# Response of the void nucleation barrier at a bonded silicon interface

## Question

Two silicon wafers are bonded with a work of separation $W$ = 0.1 J/m². Hydrogen fills a disc-shaped void at the interface at an excess pressure $p$ = 100 MPa. One condition at a time is changed:

1. The gas pressure is doubled.
2. The bond is strengthened to 0.15 J/m².
3. The stack is squeezed by an outer gas pressure of 20 MPa.
4. One wafer is thinned from 700 µm to 100 µm.
5. An unbonded disc is already present, and the pressure rises to 110 MPa.
6. The hydrogen supply is closed.

Predict the sign and size of each effect on void nucleation or growth.

## Premises and conventions

- $W$ is the energy needed to separate unit area of interface into two free surfaces. It is independent of $p$ and of the void radius $a$.
- $p=p_\mathrm{gas}-p_\mathrm{out}$. The base case has vacuum outside, $p_\mathrm{out}=0$.
- In changes 1 to 5 a reservoir holds the gas pressure constant while the void grows.
- The void is penny-shaped, closed at $p=0$, and much smaller than either wafer thickness. The wafers are treated as one infinite, linearly elastic, isotropic solid with a crack in it.
- Both wafers have the same Young modulus $E$ and Poisson ratio $\nu$. Elasticity enters through
$$M=\frac{E}{1-\nu^2}.$$

**Moduli.** Silicon is cubic. The model replaces it by an isotropic solid with the Voigt averages
$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G_s=\frac{C_{11}-C_{12}+3C_{44}}{5},$$
$$E=\frac{9\kappa G_s}{3\kappa+G_s},\qquad \nu=\frac{3\kappa-2G_s}{2(3\kappa+G_s)}.$$

The compiled values (Oses 2018) $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa give $E$ = 166 GPa, $\nu$ = 0.218 and $M$ = 174 GPa.

## The barrier

**Volume.** Sneddon's solution for a uniformly pressurised penny crack gives the full opening
$$\delta(r)=\frac{8p}{\pi M}\sqrt{a^2-r^2}.$$
Integration over the disc gives
$$V=\int_0^a 2\pi r\,\delta(r)\,dr=\frac{16}{3}\,\frac{p\,a^3}{M}.$$

**Potential.** The solid stores $\tfrac12pV$. The gas load contributes $-pV$. Separation costs $\pi a^2W$. Relative to the bonded interface,
$$\Phi(a)=\pi a^2W-\frac{8}{3}\,\frac{p^2a^3}{M}.$$

**Driving force.** The energy released per unit of new void area is
$$G=\frac{1}{2\pi a}\frac{d}{da}\left(\frac{8}{3}\,\frac{p^2a^3}{M}\right)=\frac{4p^2a}{\pi M}.$$
Irwin's relation $G=K_I^2/M$ with $K_I=2p\sqrt{a/\pi}$ gives the same expression.

**Critical void.** Since $d\Phi/da=2\pi a(W-G)$, the maximum lies at $G=W$:
$$a_c=\frac{\pi MW}{4p^2}=\frac{\pi EW}{4(1-\nu^2)p^2}.$$
At this radius the elastic term equals $\tfrac23\pi a_c^2W$, so
$$\Delta\Phi=\frac{\pi a_c^2W}{3}=\frac{\pi^3M^2W^3}{48\,p^4}.$$

**Base case.** $a_c$ = 1.37 µm and $\Delta\Phi$ = 1.95 × 10⁻¹³ J, or 1.22 × 10⁶ eV. At an annealing temperature of 600 K this is 2.36 × 10⁷ $k_BT$. The Boltzmann factor of the critical void is the exponential of minus that number. A disc already wider than $a_c$ needs no fluctuation: its growth lowers $\Phi$.

**Sensitivities.** For small relative changes,
$$\frac{d\Delta\Phi}{\Delta\Phi}=2\frac{dM}{M}+3\frac{dW}{W}-4\frac{dp}{p}.$$

## Change 1: gas pressure doubled

**Reasoning.** More pressure opens the void wider, and the gas does work over that larger opening. The driving force therefore grows as $p^2$. The radius at which it balances $W$ falls to a quarter. The barrier scales as the area of the critical void, so it falls to a sixteenth.

**Calculation.** At 200 MPa, $a_c$ = 0.342 µm and $\Delta\Phi$ = 1.22 × 10⁻¹⁴ J. The barrier ratio to the base case is 0.0625.

**Compensation.** A stronger bond can restore the barrier. Constant $W^3/p^4$ requires $W$ to rise by $2^{4/3}$ = 2.52. The critical radius is then 0.630 of its base value. Equal barriers do not mean equal critical radii: restoring $a_c$ instead requires four times the base $W$.

## Change 2: stronger bond

**Reasoning.** $W$ acts twice. It raises the cost per area, and it raises the radius that must be reached. The radius enters squared, so the barrier grows as $W^3$.

**Calculation.** $W$ rises by a factor 1.50. The critical radius rises by the same factor, to 2.05 µm. The barrier rises by a factor 3.38, to 6.60 × 10⁻¹³ J.

## Change 3: outer pressure applied

**Reasoning.** Split the load into two parts. In the first, $p_\mathrm{out}$ acts on the outer surfaces and on the void faces alike. The isotropic solid is then under uniform hydrostatic stress, the void stays closed, and no energy is released by its growth. In the second, the remaining pressure $p_\mathrm{gas}-p_\mathrm{out}$ acts on the void faces alone. This part drives growth, so squeezing raises the barrier.

The excess pressure drops by 20 %. The linear sensitivity predicts a barrier rise of 80 %. Because $p^{-4}$ is convex, the full rise must exceed this estimate.

**Calculation.** At an excess pressure of 80 MPa, $a_c$ = 2.13 µm and $\Delta\Phi$ = 4.77 × 10⁻¹³ J. The rise is 144 %.

## Change 4: one wafer thinned

**Reasoning.** Thickness does not occur in $\Phi$. The predicted change is zero as long as the void remains much smaller than the thinner wafer.

**Calculation.** The ratio $a_c/h$ rises from 0.00195 to 0.0137. It stays below 0.02, so the small-void premise is kept. Within the infinite-solid model $a_c$ and $\Delta\Phi$ are unchanged.

## Summary of changes 1 to 4

| Case | $a_c$ (µm) | $\Delta\Phi$ (J) | Ratio to base |
|---|---:|---:|---:|
| Base | 1.37 | 1.95 × 10⁻¹³ | 1 |
| Gas pressure doubled | 0.342 | 1.22 × 10⁻¹⁴ | 0.0625 |
| Stronger bond | 2.05 | 6.60 × 10⁻¹³ | 3.38 |
| Outer pressure | 2.13 | 4.77 × 10⁻¹³ | 2.44 |
| One wafer thinned | 1.37 | 1.95 × 10⁻¹³ | 1 |

## Change 5: pressure rise with an unbonded disc present

Take an unbonded disc of radius $a_d$ = 1 µm. Its separation cost has already been paid. The remaining barrier is $R=\Phi(a_c)-\Phi(a_d)$. With $x=a_d/a_c<1$,
$$\frac{\Phi(a_d)}{\Delta\Phi}=3x^2-2x^3,\qquad R=\Delta\Phi\,(1-x)^2(1+2x).$$

**Reasoning.** A pressure rise lowers the full barrier and also moves its top towards the disc edge. Both effects reduce $R$, so $R$ must respond more strongly than $p^{-4}$.

At fixed $a_d$, $x\propto p^2$. Differentiation gives
$$\frac{d\ln R}{d\ln p}=-\frac{4(1+x+x^2)}{(1-x)(1+2x)}.$$
At $x=0$ this is $-4$. Its magnitude increases with $x$, because the derivative of $(1+x+x^2)/(1+x-2x^2)$ has the positive numerator $6x+3x^2$.

**Calculation.** In the base case $x$ = 0.732 and the exponent is −13.7. Holding that exponent constant up to 110 MPa predicts that $R$ falls to 0.270 of its base value. The exponent strengthens along the way, so the full result must be lower.

The full formula gives $R$ = 3.46 × 10⁻¹⁴ J before the change and 4.84 × 10⁻¹⁵ J after it. The ratio is 0.140. For comparison, the barrier from a fully bonded interface falls to 0.683 of its base value.

The remaining barrier vanishes when $a_c=a_d$, at
$$p_d=\sqrt{\frac{\pi MW}{4a_d}}.$$
Here $p_d$ = 117 MPa. Above it, growth of this disc lowers $\Phi$ from the start.

Excess pressure $p$ is varied in the plot at fixed $a_d$ = 1 µm, $W$ = 0.1 J/m² and $M$ = 174 GPa, and each barrier is divided by its own value at 100 MPa. The remaining barrier $R$ drops below the constant-exponent estimate and reaches zero at $p_d$. The barrier from a fully bonded interface still has 0.536 of its base value there.

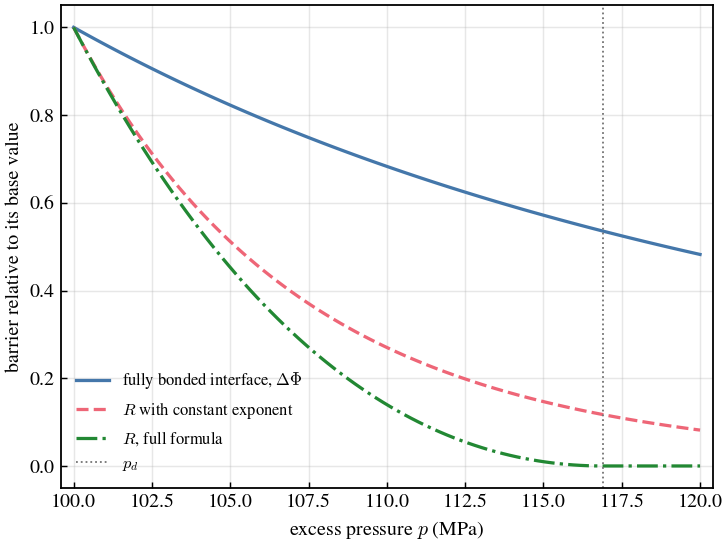

## Change 6: hydrogen supply closed

The void now keeps a fixed number $N$ of molecules at constant temperature. Hydrogen is modelled as an ideal gas, with vacuum outside.

**Reasoning.** At constant pressure a larger void has a larger driving force. With fixed $N$, growth increases the volume and the pressure drops. If the drop is strong enough, the driving force falls with radius and growth stops.

**Calculation.** Combining $pV=Nk_BT$ with $V=\tfrac{16}{3}\,pa^3/M$ gives
$$p^2=\frac{3MNk_BT}{16a^3},\qquad G=\frac{4p^2a}{\pi M}=\frac{3Nk_BT}{4\pi a^2}.$$
Thus $G\propto a^{-2}$ replaces $G\propto a$: the sign of the response to growth is reversed.

Close the supply when the void has radius $a_c$, where $G=W$. A growth in radius by a factor 1.1 then gives:

- constant pressure: $G/W$ = 1.1, so growth continues;
- fixed amount: $G/W$ = 0.826, so growth is opposed.

The free energy shows the same reversal. For fixed $N$ the elastic energy is $\tfrac12pV=\tfrac12Nk_BT$, a constant. The gas contributes $-Nk_BT\ln V$, and $V\propto a^{3/2}$. Hence
$$\Phi_N(a)=\pi a^2W-\tfrac32Nk_BT\ln a+\text{constant},$$
where $a$ in the logarithm is measured in a fixed unit of length. At the radius where $G=W$,
$$\Phi''=-2\pi W\quad(\text{constant }p),\qquad \Phi_N''=+4\pi W\quad(\text{fixed }N).$$
The barrier top has become a minimum.

**Final size.** Let the void reach a radius $a_1>a_c$ at pressure $p$ before the supply closes. Then $Nk_BT=\tfrac{16}{3}\,p^2a_1^3/M$, and $G=W$ gives
$$a_f=a_1\sqrt{\frac{a_1}{a_c}}.$$
For $a_1=2a_c$ the void grows further, from 2.73 µm to 3.86 µm, where $\Phi_N$ has its minimum. With the supply open, $G$ exceeds $W$ at every radius above $a_c$, and the infinite-solid model gives no such stopping radius.